# Sign structure and the stoquastised Hamiltonian

**Question.** A Hamiltonian $H$ is sampled in a basis of determinants by signed walkers that spawn, die and clone but do not annihilate.

(a) Derive the equations of motion for the difference and the sum of the positive and negative populations.

(b) Show that the sum evolves under a matrix $H'$ whose lowest eigenvalue does not exceed that of $H$.

(c) For connected $H$, find the condition under which the two lowest eigenvalues are equal.

(d) Derive the long-time behaviour of the ratio of signal to population.

(e) Evaluate the results for the spin-1/2 Heisenberg antiferromagnetic triangle.

## Premises and conventions

**P1. Hamiltonian.** $H$ is a real symmetric $M\times M$ matrix, with $M$ finite and at least 2, in a fixed orthonormal basis of determinants $|i\rangle$. Its lowest eigenvalue $E_0$ may be degenerate. The variable $\tau\ge0$ is the imaginary time divided by $\hbar$ and has the dimension of an inverse energy. The shift $S$ is a real constant energy.

**P2. Links and loops.** Two different determinants $i$ and $j$ are *linked* if $H_{ij}\ne0$. A *path* is a sequence $i_0,i_1,\dots,i_L$ in which consecutive determinants are linked; it may visit a determinant more than once. A *closed loop* is a path with $i_L=i_0$. The product of a path is

$$\Lambda=\prod_{k=1}^{L}\left(-H_{i_k i_{k-1}}\right), \tag{1}$$

which contains no diagonal element. $H$ is *connected* if any two determinants are joined by a path. Connectedness is assumed in parts (c) and (d).

**P3. Walkers.** Each walker sits on a determinant and carries a sign $q=\pm1$. In an interval $d\tau$, a walker on $j$ undergoes the following events, independently of all other walkers.

- For each $i\ne j$ it spawns a new walker on $i$ with probability $|H_{ij}|\,d\tau$. The new walker has the sign $q\,\mathrm{sgn}(-H_{ij})$, and the parent stays on $j$.
- If $H_{jj}>S$, it dies with probability $(H_{jj}-S)\,d\tau$.
- If $H_{jj}<S$, it is cloned, with the same sign, with probability $(S-H_{jj})\,d\tau$.

**P4. No annihilation.** Walkers of opposite sign on the same determinant coexist. The mean numbers of positive and negative walkers on $i$, averaged over realisations of the process, are $N_i^+\ge0$ and $N_i^-\ge0$. They form the column vectors $N^+$ and $N^-$.

**P5. Initial state.** The initial mean numbers are finite, and $N^+-N^-$ at $\tau=0$ has a nonzero projection on the eigenspace of $E_0$.

We use the spectral theorem for real symmetric matrices and the Rayleigh–Ritz principle. The latter states that, for a real symmetric matrix $X$ and a real unit vector $v$, the number $v^{\mathsf T}Xv$ is at least the lowest eigenvalue of $X$, with equality if and only if $v$ is an eigenvector for that eigenvalue. Such an eigenvector is called a *ground vector*.

## (a) Equations of motion

### Step 1. Separate the matrix elements by sign

Let $D$ be the diagonal part of $H$. Define two matrices with zero diagonal by

$$A_{ij}=\max(-H_{ij},0),\qquad B_{ij}=\max(H_{ij},0)\qquad(i\ne j). \tag{2}$$

Both are symmetric and have non-negative entries. For $i\ne j$ they satisfy $B_{ij}-A_{ij}=H_{ij}$ and $A_{ij}+B_{ij}=|H_{ij}|$, so that $H=D-A+B$. By P3, $A_{ij}$ is the rate of spawning that keeps the parent's sign, and $B_{ij}$ is the rate of spawning that reverses it.

### Step 2. Balance the mean numbers

The probability of each event is proportional to the number of walkers that can cause it, and by P4 no event involves two walkers. Averaging therefore gives closed linear equations for the mean numbers. In $d\tau$ the mean number $N_i^+$ receives three contributions:

1. Death or cloning on $i$ contributes $-(H_{ii}-S)N_i^+\,d\tau$. This one expression covers both signs of $H_{ii}-S$.
2. Positive parents that keep their sign contribute $\sum_j A_{ij}N_j^+\,d\tau$.
3. Negative parents that reverse their sign contribute $\sum_j B_{ij}N_j^-\,d\tau$.

Spawning causes no loss, because the parent stays. The rules are symmetric under exchange of the two signs, so the equation for $N^-$ follows by that exchange:

$$\begin{aligned}\frac{dN^+}{d\tau}&=-(D-S)N^++AN^++BN^-,\\ \frac{dN^-}{d\tau}&=-(D-S)N^-+AN^-+BN^+.\end{aligned} \tag{3}$$

Here and below, a scalar added to a matrix is understood to multiply the unit matrix.

### Step 3. Take the difference and the sum

Define the signed and the unsigned population,

$$c=N^+-N^-,\qquad n=N^++N^-.$$

Subtracting the second line of (3) from the first gives

$$\frac{dc}{d\tau}=-(D-S)c+Ac-Bc=-(H-S)\,c. \tag{4}$$

Adding the two lines gives

$$\frac{dn}{d\tau}=-(D-S)n+An+Bn=-(H'-S)\,n, \tag{5}$$

where $H'=D-A-B$. In components,

$$\boxed{H'_{ii}=H_{ii},\qquad H'_{ij}=-|H_{ij}|\quad(i\ne j).} \tag{6}$$

A real symmetric matrix with no positive off-diagonal element is called *stoquastic*, and $H'$ is the *stoquastised Hamiltonian*. It has the same links as $H$. Equations (4) and (5) are uncoupled and have constant coefficients, so

$$c(\tau)=e^{-(H-S)\tau}c(0),\qquad n(\tau)=e^{-(H'-S)\tau}n(0). \tag{7}$$

Thus the difference evolves under $H$, while the sum evolves under $H'$.

## (b) The inequality between the lowest eigenvalues

### Step 4. Compare the two quadratic forms

For a real vector $v$, let $|v|$ denote the vector with components $|v_i|$. The two quadratic forms are

$$v^{\mathsf T}Hv=\sum_iH_{ii}v_i^2+\sum_{i\ne j}H_{ij}v_iv_j,$$

$$|v|^{\mathsf T}H'|v|=\sum_iH_{ii}v_i^2-\sum_{i\ne j}|H_{ij}v_iv_j|,$$

where the sums over $i\ne j$ run over ordered pairs. The diagonal terms cancel in the difference:

$$Q(v)\equiv v^{\mathsf T}Hv-|v|^{\mathsf T}H'|v|=\sum_{i\ne j}\left(H_{ij}v_iv_j+|H_{ij}v_iv_j|\right). \tag{8}$$

Each term has the form $y+|y|$, which is zero for $y\le0$ and positive for $y>0$. Hence $Q(v)\ge0$, and $Q(v)=0$ if and only if $H_{ij}v_iv_j\le0$ for every link.

### Step 5. Insert a ground vector of $H$

Let $\psi$ be a real normalised ground vector of $H$, and let $E'_0$ be the lowest eigenvalue of $H'$. Equation (8) gives $E_0=|\psi|^{\mathsf T}H'|\psi|+Q(\psi)$. Subtracting $E'_0$ yields

$$\Delta\equiv E_0-E'_0=\left(|\psi|^{\mathsf T}H'|\psi|-E'_0\right)+Q(\psi). \tag{9}$$

The vector $|\psi|$ is normalised, so the bracket is non-negative by the Rayleigh–Ritz principle for $H'$. The last term is non-negative by Step 4. Therefore

$$\boxed{E'_0\le E_0.} \tag{10}$$

This proof uses neither connectedness nor a non-degenerate $E_0$.

## (c) The condition for equality

### Step 6. The ground vector of $H'$ is unique and positive

Let $H$ be connected, and let $w$ be a real normalised ground vector of $H'$. Applying the rule (6) to $H'$ returns $H'$, so Step 4 with $H'$ in place of $H$ gives

$$E'_0=w^{\mathsf T}H'w\ge|w|^{\mathsf T}H'|w|\ge E'_0.$$

Both inequalities must be equalities, and so $|w|$ is a ground vector as well.

Suppose that $w_i=0$ for some $i$. Row $i$ of the equation $H'|w|=E'_0|w|$ then reads

$$-\sum_{j\ne i}|H_{ij}|\,|w_j|=0.$$

No term of the sum is negative, so $w_j=0$ on every determinant linked to $i$. Repeating the argument along paths reaches every determinant and gives $w=0$, which contradicts the normalisation. A ground vector of $H'$ therefore has no zero component.

If there were two linearly independent ground vectors, some nonzero combination of them would be a ground vector with a vanishing first component. This has just been excluded. Hence $E'_0$ is non-degenerate, and its normalised eigenvector $\phi$ can be chosen with $\phi_i>0$ for all $i$.

### Step 7. Equality implies positive loops

Assign a sign $\sigma_i=\pm1$ to each determinant. Call a link *satisfied* by this assignment if

$$\mathrm{sgn}(-H_{ij})=\sigma_i\sigma_j, \tag{11}$$

and *violated* otherwise.

Suppose that $\Delta=0$. Both non-negative terms in (9) then vanish. The vanishing of the bracket makes $|\psi|$ a ground vector of $H'$, so $|\psi|=\phi$ by Step 6. No component of $\psi$ is zero, and we may set $\sigma_i=\mathrm{sgn}\,\psi_i$.

The vanishing of $Q(\psi)$ requires $H_{ij}\psi_i\psi_j\le0$ on every link. None of the three factors is zero, so $-H_{ij}\sigma_i\sigma_j>0$, and every link is satisfied. Around a closed loop, (1) and (11) give

$$\mathrm{sgn}\,\Lambda=\prod_{k=1}^{L}\sigma_{i_k}\sigma_{i_{k-1}}=\prod_{k=1}^{L}\sigma_{i_k}^2=+1, \tag{12}$$

because $i_L=i_0$ makes each sign appear twice. Equality of the lowest eigenvalues thus forces every closed loop to have a positive product.

### Step 8. Positive loops imply equality

Conversely, suppose that every closed loop has $\Lambda>0$. Set $\sigma_1=+1$, and define $\sigma_i$ as the sign of the product along a path from determinant 1 to determinant $i$. Such a path exists because $H$ is connected.

The definition does not depend on the path. Going out along one path and back along another forms a closed loop. Since $H$ is symmetric, the product of that loop is the product of the two path products, and it is positive by hypothesis. The two paths therefore have the same sign.

For a link between $j$ and $i$, extend a path from 1 to $j$ by that link. This gives $\sigma_i=\sigma_j\,\mathrm{sgn}(-H_{ij})$, which is (11). With $G=\mathrm{diag}(\sigma_1,\dots,\sigma_M)$ it follows that

$$(GHG)_{ii}=H_{ii},\qquad (GHG)_{ij}=\sigma_i\sigma_jH_{ij}=-|H_{ij}|\quad(i\ne j),$$

that is,

$$GHG=H'. \tag{13}$$

Since $G^2=1$, this is a similarity transformation. The two matrices have the same spectrum, and in particular $\Delta=0$. Steps 7 and 8 together give, for connected $H$,

$$\boxed{E'_0=E_0\iff\Lambda>0\ \text{for every closed loop}.} \tag{14}$$

### Step 9. Consequences of the loop criterion

**Signs of the basis vectors.** Replacing $|i\rangle$ by $\sigma_i|i\rangle$ multiplies $H_{ij}$ by $\sigma_i\sigma_j$. This leaves the spectrum of $H$ and the matrix $H'$ unchanged, and by the cancellation in (12) it leaves every loop product unchanged. No choice of these signs can alter $\Delta$.

**An upper bound.** For any assignment of signs, take the unit vector $v_i=\sigma_i\phi_i$. Then $|v|=\phi$, and (8) with the Rayleigh–Ritz principle gives $E_0\le v^{\mathsf T}Hv=E'_0+Q(v)$. A satisfied link contributes nothing to $Q(v)$. A violated link contributes $2|H_{ij}|\phi_i\phi_j$ for each of its two orderings. Hence

$$0\le\Delta\le4\sum_{\substack{i<j\\ \text{violated}}}|H_{ij}|\,\phi_i\phi_j. \tag{15}$$

**The role of connectedness.** Take a connected block that contains a negative loop, and add one determinant without links. Let its diagonal element lie below the lowest eigenvalue of the stoquastised block. By (10) it also lies below the lowest eigenvalue of the block itself. That element is then the lowest eigenvalue of both $H$ and $H'$, so $\Delta=0$ despite the negative loop. Connectedness therefore cannot be dropped from (14).

## (d) The ratio of signal to population

### Step 10. Define the ratio

Define the signal $W$, the total population $P$ and their ratio $R$ from the mean numbers:

$$W=\sum_i|c_i|,\qquad P=\sum_in_i,\qquad R=\frac{W}{P}. \tag{16}$$

Because $n_i-|c_i|=2\min(N_i^+,N_i^-)$, we have

$$1-R=\frac{2}{P}\sum_i\min(N_i^+,N_i^-). \tag{17}$$

Thus $0\le R\le1$, and $R$ falls below 1 when some determinant has nonzero mean populations of both signs.

### Step 11. Expand in eigenvectors

Let $p$ be the projection of $c(0)$ on the eigenspace of $E_0$; it is nonzero by P5. Let $\gamma>0$ be the distance from $E_0$ to the next distinct eigenvalue of $H$, and let $\gamma'>0$ be the corresponding distance for $H'$. These eigenvalues exist because a matrix with a link is not a multiple of the unit matrix. The spectral theorem applied to (7) gives

$$c(\tau)=e^{-(E_0-S)\tau}\left[p+r(\tau)\right],$$

$$n(\tau)=e^{-(E'_0-S)\tau}\left[\left(\phi^{\mathsf T}n(0)\right)\phi+r'(\tau)\right].$$

The remainders collect the higher eigenvectors, and their Euclidean norms obey

$$\|r(\tau)\|\le e^{-\gamma\tau}\|c(0)\|,\qquad \|r'(\tau)\|\le e^{-\gamma'\tau}\|n(0)\|.$$

The overlap $\phi^{\mathsf T}n(0)$ is strictly positive, since all $\phi_i$ are positive while $n(0)$ is non-negative and nonzero. Every admissible initial population therefore contains the ground vector of $H'$.

By the triangle and Cauchy–Schwarz inequalities, a remainder $r$ changes a sum of components, or of their moduli, by at most $\sqrt M\,\|r\|$. Consequently, as $\tau\to\infty$,

$$W=e^{-(E_0-S)\tau}\sum_i|p_i|\;\left[1+O(e^{-\gamma\tau})\right], \tag{18}$$

$$P=e^{-(E'_0-S)\tau}\left(\phi^{\mathsf T}n(0)\right)\sum_i\phi_i\;\left[1+O(e^{-\gamma'\tau})\right]. \tag{19}$$

### Step 12. Form the ratio

Dividing (18) by (19), with $g=\min(\gamma,\gamma')$, gives

$$\boxed{R(\tau)=C\,e^{-(E_0-E'_0)\tau}\left[1+O(e^{-g\tau})\right],} \tag{20}$$

where the positive constant is

$$C=\frac{\sum_i|p_i|}{\left(\phi^{\mathsf T}n(0)\right)\sum_i\phi_i}. \tag{21}$$

Equation (20) holds under P1–P5 for connected $H$. By (14), the ratio decays exponentially if and only if some closed loop has a negative product.

The shift enters both solutions (7) through the same factor $e^{S\tau}$ and cancels from $R$ at every $\tau$. Multiplying all initial populations by a common factor also leaves $R$ unchanged. For $\Delta>0$, the choice $S=E_0$ makes the signal tend to a constant while the population grows as $e^{\Delta\tau}$. The choice $S=E'_0$ makes the population tend to a constant while the signal decays as $e^{-\Delta\tau}$.

For $\Delta=0$, suppose that each initial walker on $i$ has the sign $\sigma_i$ of Step 8, so that $Gc(0)=n(0)$. Equations (7) and (13) then give $Gc(\tau)=n(\tau)$. Hence $|c_i|=n_i$ and $R=1$ at all times.

### Step 13. The cost of resolving the signal

Consider $K$ independent draws of a pair $(i,q)$, with probability $N_i^+/P$ for $q=+1$ and $N_i^-/P$ for $q=-1$. Let $\eta_i=+1$ where $c_i\ge0$ and $\eta_i=-1$ elsewhere, and record $Y=q\,\eta_i$ for each draw. Then

$$\langle Y\rangle=\frac1P\sum_i\eta_i\left(N_i^+-N_i^-\right)=R,\qquad\langle Y^2\rangle=1.$$

The mean of the $K$ draws has the variance $(1-R^2)/K$. Its relative standard error is $\varepsilon=\sqrt{(1-R^2)/K}\,/R$, so a prescribed $\varepsilon$ requires

$$K=\frac{R^{-2}-1}{\varepsilon^2}. \tag{22}$$

For $\Delta>0$, equation (20) shows that this number grows asymptotically as $e^{2\Delta\tau}/(C\varepsilon)^2$.

## (e) The antiferromagnetic triangle

### Step 14. Build the two matrices

Take three spins 1/2, measured in units of $\hbar$, with

$$\hat H=J\left(\hat{\mathbf s}_1\cdot\hat{\mathbf s}_2+\hat{\mathbf s}_2\cdot\hat{\mathbf s}_3+\hat{\mathbf s}_3\cdot\hat{\mathbf s}_1\right),\qquad J>0.$$

With one electron per site and the spin orbitals ordered by site, each spin configuration is a determinant. The total $z$ component of spin is conserved. We work in the sector where it equals $+1/2$, with the basis

$$|1\rangle=|{\downarrow\uparrow\uparrow}\rangle,\qquad|2\rangle=|{\uparrow\downarrow\uparrow}\rangle,\qquad|3\rangle=|{\uparrow\uparrow\downarrow}\rangle.$$

Each bond operator is

$$\hat{\mathbf s}_k\cdot\hat{\mathbf s}_l=\hat s_k^z\hat s_l^z+\tfrac12\left(\hat s_k^+\hat s_l^-+\hat s_k^-\hat s_l^+\right).$$

Every configuration has one parallel and two antiparallel bonds, so its diagonal element is $J(\tfrac14-\tfrac14-\tfrac14)=-J/4$. The exchange term moves the down spin to either of the other sites with matrix element $J/2$. Therefore

$$H=\frac J4\begin{pmatrix}-1&2&2\\2&-1&2\\2&2&-1\end{pmatrix},\qquad H'=\frac J4\begin{pmatrix}-1&-2&-2\\-2&-1&-2\\-2&-2&-1\end{pmatrix}.$$

$H$ is connected. The loop $1\to2\to3\to1$ has $\Lambda=(-J/2)^3<0$, so (14) requires $\Delta>0$.

### Step 15. Diagonalise

Let $U$ be the $3\times3$ matrix with all entries equal to 1. It has the eigenvalue 3 on $(1,1,1)^{\mathsf T}$ and the eigenvalue 0 on the plane orthogonal to that vector. In terms of it,

$$H=-\frac{3J}{4}+\frac J2U,\qquad H'=\frac J4-\frac J2U.$$

The eigenvalues of $H$ are $-3J/4$, twice, and $3J/4$. Those of $H'$ are $-5J/4$, with $\phi=(1,1,1)^{\mathsf T}/\sqrt3$, and $J/4$, twice. Hence

$$E_0=-\frac{3J}{4},\qquad E'_0=-\frac{5J}{4},\qquad\Delta=\frac J2,\qquad\gamma=\gamma'=\frac{3J}{2}. \tag{23}$$

The assignment $\sigma=(+1,-1,-1)$ violates one link, that between 2 and 3. The bound (15) is then $\Delta\le4\cdot\frac J2\cdot\frac13=\frac{2J}{3}$, which (23) satisfies.

### Step 16. Propagate the populations

Start with $N_0$ positive walkers on $|1\rangle$ and none elsewhere, so that $c(0)=n(0)=N_0(1,0,0)^{\mathsf T}$. Split this vector as

$$(1,0,0)=\tfrac13(1,1,1)+\tfrac13(2,-1,-1).$$

Each part is an eigenvector of both matrices, and (7) gives

$$c(\tau)=\frac{N_0e^{S\tau}}{3}\left[e^{3J\tau/4}(2,-1,-1)^{\mathsf T}+e^{-3J\tau/4}(1,1,1)^{\mathsf T}\right],$$

$$n(\tau)=\frac{N_0e^{S\tau}}{3}\left[e^{5J\tau/4}(1,1,1)^{\mathsf T}+e^{-J\tau/4}(2,-1,-1)^{\mathsf T}\right].$$

For $\tau>0$, the component $c_1$ is positive and $c_2=c_3$ is negative, so $W=c_1-c_2-c_3$. Choosing $S=E_0$, we obtain

$$W=\frac{N_0}{3}\left(4-e^{-3J\tau/2}\right),\qquad P=N_0\,e^{J\tau/2}, \tag{24}$$

and therefore

$$R(\tau)=\frac43e^{-J\tau/2}-\frac13e^{-2J\tau}=\frac43e^{-J\tau/2}\left(1-\frac14e^{-3J\tau/2}\right). \tag{25}$$

This has the form (20), with $\Delta=J/2$ and $g=3J/2$. The prefactor agrees with (21): here $p=\frac{N_0}{3}(2,-1,-1)^{\mathsf T}$ gives $\sum_i|p_i|=4N_0/3$, while $\phi^{\mathsf T}n(0)=N_0/\sqrt3$ and $\sum_i\phi_i=\sqrt3$, so $C=4/3$.

At short times (25) expands as $R=1-\frac12(J\tau)^2+O(\tau^3)$, and the quadratic term can be traced to the negative loop. The direct path $1\to2$ gives $N_2^-=N_0J\tau/2$ at leading order, whereas the path $1\to3\to2$ gives $N_2^+=N_0(J\tau)^2/8$. The same holds on determinant 3, and $N_1^-$ begins at third order. Equation (17) then gives $1-R=2\cdot2\cdot(J\tau)^2/8=\frac12(J\tau)^2$ at leading order, in agreement with the expansion.

How soon does the ratio follow the long-time law (20)? The figure compares the exact ratio (25) with the leading term $Ce^{-\Delta\tau}$ on a logarithmic scale, for positive walkers started on $|1\rangle$, so that $C=4/3$ and $\Delta=J/2$. The ratio leaves 1 with zero slope and then approaches the straight line from below, lying only 1.2% under it at $J\tau$ = 2.

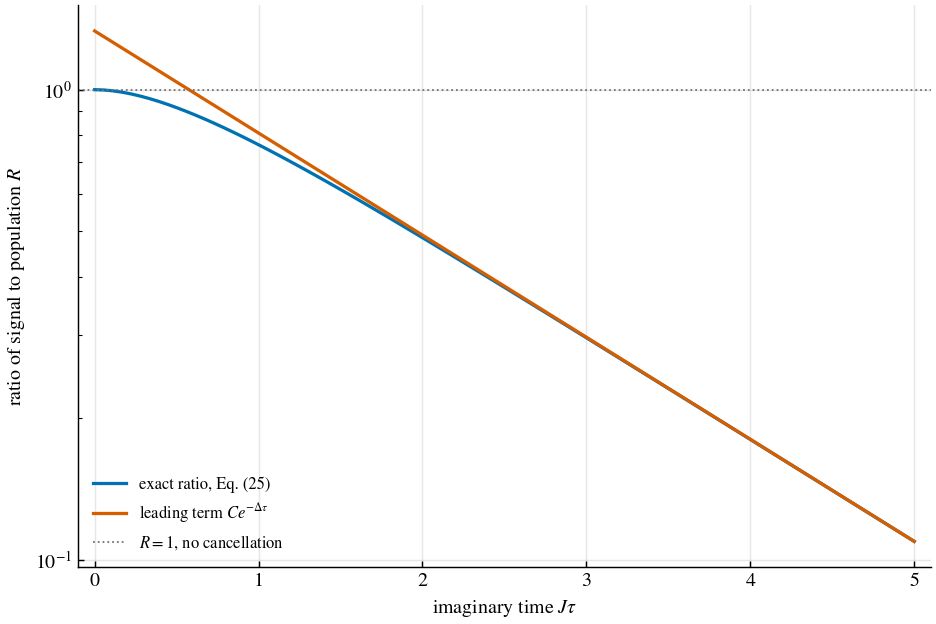

### Step 17. Numerical values

Take an assumed model coupling $J$ of 2 meV and start with $N_0$ = 1000 walkers. Equation (23) gives $E_0$ = −1.50 meV and $E'_0$ = −2.50 meV, so the decay constant $\Delta$ is 1 meV. Equations (24) and (25), with $S=E_0$, give the following values; the last column is the leading term of (20).

| $J\tau$ | $\tau$ (1/meV) | Signal $W$ | Population $P$ | Ratio $R$ | $Ce^{-\Delta\tau}$ |
|---|---|---|---|---|---|
| 1 | 0.500 | 1259 | 1649 | 0.7636 | 0.8087 |
| 2 | 1 | 1317 | 2718 | 0.4844 | 0.4905 |
| 4 | 2 | 1333 | 7389 | 0.1803 | 0.1804 |
| 8 | 4 | 1333 | 5.460 × 10⁴ | 0.02442 | 0.02442 |
| 16 | 8 | 1333 | 2.981 × 10⁶ | 4.473 × 10⁻⁴ | 4.473 × 10⁻⁴ |

The signal approaches $4N_0/3$ = 1333, while the population doubles in every interval $\ln2/\Delta$ = 0.693 meV$^{-1}$. By (22), estimating $R$ with a relative standard error of 0.01 takes 2.97 × 10⁵ independent draws at $J\tau$ = 4, and 5.00 × 10¹⁰ draws at $J\tau$ = 16.